\section{Threshold exponents of the Bohdansky and Yamamura formulae}

The Bohdansky and Yamamura formulae describe how the sputtering yield $Y$, the mean number of target atoms removed per incident ion, falls to zero as the ion energy $E$ approaches a threshold $E_{\mathrm{th}}$. Each contains a threshold factor built from powers of $E_{\mathrm{th}}/E$. Close to the threshold these factors reduce to simple powers of the relative excess energy
\begin{equation}
\delta=\frac{E-E_{\mathrm{th}}}{E_{\mathrm{th}}},\qquad \frac{E_{\mathrm{th}}}{E}=\frac{1}{1+\delta}.
\label{eq:delta}
\end{equation}
The results derived below are
\begin{equation}
F_{\mathrm B}\sim\frac{2}{3}\,\delta^{3},\qquad
F_{\mathrm Y}\sim\left(\frac{\delta}{2}\right)^{s}\qquad(\delta\to0^{+}),
\label{eq:result}
\end{equation}
where $F_{\mathrm B}$ and $F_{\mathrm Y}$ are the two factors and $s$ is the exponent parameter of the Yamamura formula. The sign $\sim$ means that the ratio of the two sides tends to 1.

\subsection{Premises and conventions}

\begin{enumerate}
\item The ions strike the surface at normal incidence with kinetic energy $E$. The yield is zero for $E\le E_{\mathrm{th}}$, and for $E>E_{\mathrm{th}}$ it has the form
\begin{equation}
Y(E)=G(E)\,F(\delta).
\label{eq:yield}
\end{equation}
\item The threshold factor $F$ is one of
\begin{align}
F_{\mathrm B}&=\left[1-\left(\frac{E_{\mathrm{th}}}{E}\right)^{2/3}\right]\left(1-\frac{E_{\mathrm{th}}}{E}\right)^{2},
\label{eq:FB}\\
F_{\mathrm Y}&=\left[1-\left(\frac{E_{\mathrm{th}}}{E}\right)^{1/2}\right]^{s}.
\label{eq:FY}
\end{align}
The parameters $E_{\mathrm{th}}>0$ and $s>0$ do not depend on $E$.
\item The prefactor $G$, which holds the nuclear stopping, is positive and has a continuous derivative on an energy interval that begins at $E_{\mathrm{th}}$ and includes it. Each formula may have its own $G$.
\end{enumerate}

A factor $F$ has the threshold exponent $N$ if $F/\delta^{N}$ tends to a finite, nonzero limit as $\delta\to0^{+}$. This fixes $N$ uniquely: for any other exponent $M$,
\begin{equation}
\frac{F}{\delta^{M}}=\frac{F}{\delta^{N}}\,\delta^{N-M},
\end{equation}
and the right-hand side tends to zero or to infinity.

\subsection{One building block for both factors}

Both factors are products of powers of the function
\begin{equation}
h_p(\delta)=1-(1+\delta)^{-p},\qquad p>0.
\end{equation}
Inserting \eqref{eq:delta} into \eqref{eq:FB} and \eqref{eq:FY} gives
\begin{equation}
F_{\mathrm B}=h_{2/3}\,h_1^{2},\qquad F_{\mathrm Y}=h_{1/2}^{\,s}.
\label{eq:blocks}
\end{equation}
It therefore suffices to find the behaviour of $h_p$ at small $\delta$.

Since $h_p(0)=0$ and $h_p'(\delta)=p(1+\delta)^{-p-1}$, the fundamental theorem of calculus gives
\begin{equation}
h_p(\delta)=\int_0^{\delta}p\,(1+t)^{-p-1}\,dt .
\end{equation}
The integrand decreases with $t$. On the interval from 0 to $\delta$ its largest value is $p$, at $t=0$, and its smallest value is $p(1+\delta)^{-p-1}$, at $t=\delta$. Multiplying each by the length $\delta$ of the interval bounds the integral:
\begin{equation}
p\,\delta\,(1+\delta)^{-p-1}<h_p(\delta)<p\,\delta ,\qquad \delta>0.
\label{eq:bounds}
\end{equation}
Division by $p\delta$ places $h_p/(p\delta)$ between $(1+\delta)^{-p-1}$ and 1. Both bounds tend to 1, so
\begin{equation}
h_p(\delta)\sim p\,\delta .
\label{eq:hp}
\end{equation}
Each bracket thus vanishes linearly, whatever the power $p$ inside it. The inner power sets the coefficient, and the number of brackets multiplied together sets the exponent.

\subsection{The Bohdansky factor}

For $p=1$ the building block is a simple fraction,
\begin{equation}
h_1=1-\frac{1}{1+\delta}=\frac{\delta}{1+\delta}.
\end{equation}
Its square contributes $\delta^{2}(1+\delta)^{-2}$. For $p=2/3$, \eqref{eq:bounds} confines the remaining bracket between $\tfrac23\delta(1+\delta)^{-5/3}$ and $\tfrac23\delta$. The product obeys
\begin{equation}
\frac23\,\delta^{3}(1+\delta)^{-11/3}<F_{\mathrm B}<\frac23\,\delta^{3}(1+\delta)^{-2}.
\label{eq:Bbounds}
\end{equation}
After division by $\tfrac23\delta^3$ both bounds tend to 1. This proves the first part of \eqref{eq:result}: the threshold exponent is 3. One power of $\delta$ comes from the bracket with the inner power $2/3$, and two come from the squared bracket.

\subsection{The Yamamura factor}

For $p=1/2$, write $r=\sqrt{1+\delta}$, so that $\delta=r^2-1=(r-1)(r+1)$. Then
\begin{equation}
h_{1/2}=1-\frac1r=\frac{r-1}{r}=\frac{\delta}{r(r+1)}=\frac{\delta}{1+\delta+\sqrt{1+\delta}} .
\end{equation}
Raising this to the power $s$ and separating the leading form gives
\begin{equation}
F_{\mathrm Y}=\left(\frac{\delta}{2}\right)^{s}\left[\frac{2}{1+\delta+\sqrt{1+\delta}}\right]^{s}.
\label{eq:Yclosed}
\end{equation}
The square bracket tends to 1 as $\delta\to0^{+}$, and so does its $s$-th power because $s$ is fixed. This proves the second part of \eqref{eq:result}. The threshold exponent is $s$ itself. The inner power $1/2$ enters through the coefficient $2^{-s}$.

The general bounds \eqref{eq:bounds} also give
\begin{equation}
\left(\frac{\delta}{2}\right)^{s}(1+\delta)^{-3s/2}<F_{\mathrm Y}<\left(\frac{\delta}{2}\right)^{s}.
\label{eq:Ybounds}
\end{equation}

\subsection{First corrections}

For $\delta<1$ the binomial series gives
\begin{equation}
h_p=p\,\delta\left[1-\frac{p+1}{2}\,\delta+O(\delta^2)\right].
\end{equation}
In the Bohdansky factor the bracket with $p=2/3$ contributes $-\tfrac56\delta$ to the relative correction, and the two brackets with $p=1$ contribute $-\delta$ each. In the Yamamura factor each of the $s$ powers contributes $-\tfrac34\delta$. Hence
\begin{align}
F_{\mathrm B}&=\frac23\,\delta^3\left[1-\frac{17}{6}\,\delta+O(\delta^2)\right],\\
F_{\mathrm Y}&=\left(\frac{\delta}{2}\right)^{s}\left[1-\frac{3s}{4}\,\delta+O(\delta^2)\right].
\end{align}
Both corrections are negative, in agreement with the upper bounds: the leading power overestimates the factor at every $\delta>0$.

The lower bounds turn this into an error estimate. Suppose the leading power may exceed the full factor by at most a fraction $\eta$. By \eqref{eq:Bbounds} and \eqref{eq:Ybounds} it is sufficient that
\begin{equation}
\delta\le(1+\eta)^{3/11}-1\quad\text{(Bohdansky)},\qquad
\delta\le(1+\eta)^{2/(3s)}-1\quad\text{(Yamamura)}.
\label{eq:window}
\end{equation}

\subsection{The local exponent}

At finite $\delta$ the steepness of a factor is measured by its local exponent, the slope on a double logarithmic plot against $\delta$:
\begin{equation}
n(\delta)=\frac{d\ln F}{d\ln\delta}=\frac{\delta}{F}\frac{dF}{d\delta}.
\end{equation}
For one building block it is
\begin{equation}
\ell_p(\delta)=\frac{\delta h_p'}{h_p}=\frac{p\,\delta\,(1+\delta)^{-p-1}}{1-(1+\delta)^{-p}}
=\frac{p\,\delta}{(1+\delta)\left[(1+\delta)^p-1\right]} .
\end{equation}
The lower bound in \eqref{eq:bounds} gives $\ell_p<1$, and the upper bound gives $\ell_p>(1+\delta)^{-p-1}$. Therefore $\ell_p\to1$ from below. Logarithms turn the products in \eqref{eq:blocks} into sums, so the local exponents add:
\begin{align}
n_{\mathrm B}&=\ell_{2/3}+2\ell_1=\frac{2\delta}{3(1+\delta)\left[(1+\delta)^{2/3}-1\right]}+\frac{2}{1+\delta},
\label{eq:nB}\\
n_{\mathrm Y}&=s\,\ell_{1/2}=\frac{s\left(1+\sqrt{1+\delta}\right)}{2(1+\delta)} .
\label{eq:nY}
\end{align}
They tend to 3 and to $s$, and they lie below these limits at every $\delta>0$. A power law fitted to a factor over a finite range above the threshold, with $E_{\mathrm{th}}$ known, thus returns an exponent smaller than the threshold exponent.

\subsection{From the factor to the yield}

By premise 3, $G(E)$ tends to the positive value $G(E_{\mathrm{th}})$. Equation \eqref{eq:yield} then gives
\begin{equation}
Y_{\mathrm B}\sim\frac23\,G_{\mathrm B}(E_{\mathrm{th}})\left(\frac{E-E_{\mathrm{th}}}{E_{\mathrm{th}}}\right)^{3},\qquad
Y_{\mathrm Y}\sim G_{\mathrm Y}(E_{\mathrm{th}})\left(\frac{E-E_{\mathrm{th}}}{2E_{\mathrm{th}}}\right)^{s}.
\end{equation}
The prefactor changes the scale of the yield and leaves the exponent as it is. To leading order, $Y_{\mathrm B}^{1/3}$ and $Y_{\mathrm Y}^{1/s}$ are linear in $E$ and reach zero at $E_{\mathrm{th}}$.

A tangent drawn to the yield curve itself behaves differently. Differentiating the logarithm of \eqref{eq:yield} gives
\begin{equation}
(E-E_{\mathrm{th}})\,\frac{1}{Y}\frac{dY}{dE}=n(\delta)+(E-E_{\mathrm{th}})\,\frac{1}{G}\frac{dG}{dE}.
\end{equation}
The last term vanishes at the threshold, because $G$ is positive and its derivative is continuous there. The tangent at energy $E$ meets the energy axis at $E_0=E-Y/(dY/dE)$. If $G$ is constant, this becomes
\begin{equation}
E_0=E-\frac{E-E_{\mathrm{th}}}{n(\delta)} .
\label{eq:tangent}
\end{equation}
Whenever $n>1$, $E_0$ lies above $E_{\mathrm{th}}$. In the threshold limit of the Bohdansky formula $n=3$, and the intercept lies two thirds of the way from $E_{\mathrm{th}}$ to $E$. A straight-line extrapolation of the yield then overestimates the threshold.

\subsection{Which factor is smaller?}

Let both factors have the same $E_{\mathrm{th}}$. From \eqref{eq:result},
\begin{equation}
\frac{F_{\mathrm B}}{F_{\mathrm Y}}\sim\frac{2^{s+1}}{3}\,\delta^{3-s}.
\end{equation}
For $s<3$ the ratio tends to zero, so the Bohdansky factor is the smaller one sufficiently close to the threshold. For $s=3$ the ratio tends to $16/3$, and for $s>3$ it diverges.

For $s<3$ one can also find a range in which the ratio rises steadily. Its logarithmic slope is $n_{\mathrm B}-n_{\mathrm Y}$. Bernoulli's inequality, $(1+\delta)^{2/3}-1<\tfrac23\delta$ for $\delta>0$, applied to \eqref{eq:nB} gives $(1+\delta)\,n_{\mathrm B}>3$. Equation \eqref{eq:nY} gives $(1+\delta)\,n_{\mathrm Y}=\tfrac{s}{2}(1+\sqrt{1+\delta})$, which is below 3 if
\begin{equation}
\sqrt{1+\delta}<\frac6s-1 .
\label{eq:monotone}
\end{equation}
Under this condition $n_{\mathrm B}>n_{\mathrm Y}$, and the ratio $F_{\mathrm B}/F_{\mathrm Y}$ increases with energy. In that range the two factors can be equal at one energy at most.

\subsection{Illustration: Ar$^+$ on silicon at 50 eV}

Consider a model of Ar$^+$ ions striking silicon at normal incidence with $E=$ 50 eV. The threshold is assumed to be $E_{\mathrm{th}}=$ 40 eV in both formulae, and the Yamamura exponent is assumed to be $s=$ 2.5. The numbers below belong to this model. They are threshold factors, and a yield would require the prefactor $G$ as well.

The relative excess energy is $\delta=$ 0.250. Equations \eqref{eq:FB} and \eqref{eq:FY} give the full factors, \eqref{eq:result} the leading powers, and \eqref{eq:nB} and \eqref{eq:nY} the local exponents. The tangent intercept $E_0$ follows from \eqref{eq:tangent} with a prefactor assumed constant.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Bohdansky & Yamamura\\
\hline
$10^3\times$ full factor & 5.53 & 3.62\\
$10^3\times$ leading power & 10.4 & 5.52\\
Leading power / full factor & 1.88 & 1.53\\
Threshold exponent & 3 & 2.5\\
Local exponent & 2.43 & 2.12\\
Tangent intercept $E_0$ (eV) & 45.9 & 45.3\\
\hline
\end{tabular}
\end{center}

The leading powers exceed the full factors, as the bounds require. For a chosen tolerance $\eta=$ 0.1, condition \eqref{eq:window} guarantees the Bohdansky leading power up to 1.05 eV above the threshold and the Yamamura one up to 1.03 eV. The excess energy here, 10 eV, lies outside both windows, so the full factors are the ones to use at 50 eV.

The order of the factors also changes between the threshold and the ion energy. Here $\sqrt{1+\delta}=$ 1.12 is below $6/s-1=$ 1.40, so \eqref{eq:monotone} holds over the whole range. The ratio $F_{\mathrm B}/F_{\mathrm Y}$ rises from zero at the threshold to 1.53 at 50 eV and passes through 1 once, at $E=$ 43.3 eV. Below that energy the Bohdansky factor is the smaller of the two, as its larger threshold exponent demands; from there up to 50 eV it is the larger.

Each full factor bends away below its straight leading power as $\delta$ grows. The curves show both factors and their leading powers against $\delta$ on double logarithmic axes, with $s=$ 2.5 held fixed. The steeper Bohdansky factor starts below the Yamamura factor and crosses it at $\delta=$ 0.0817, the marked value.

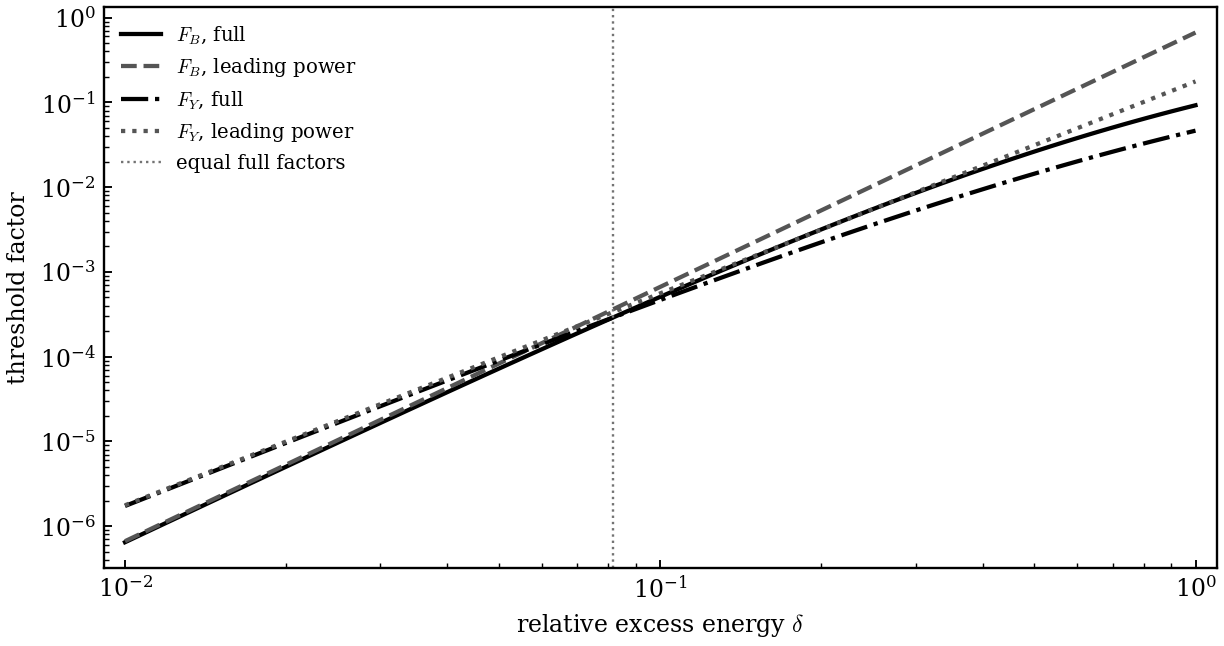

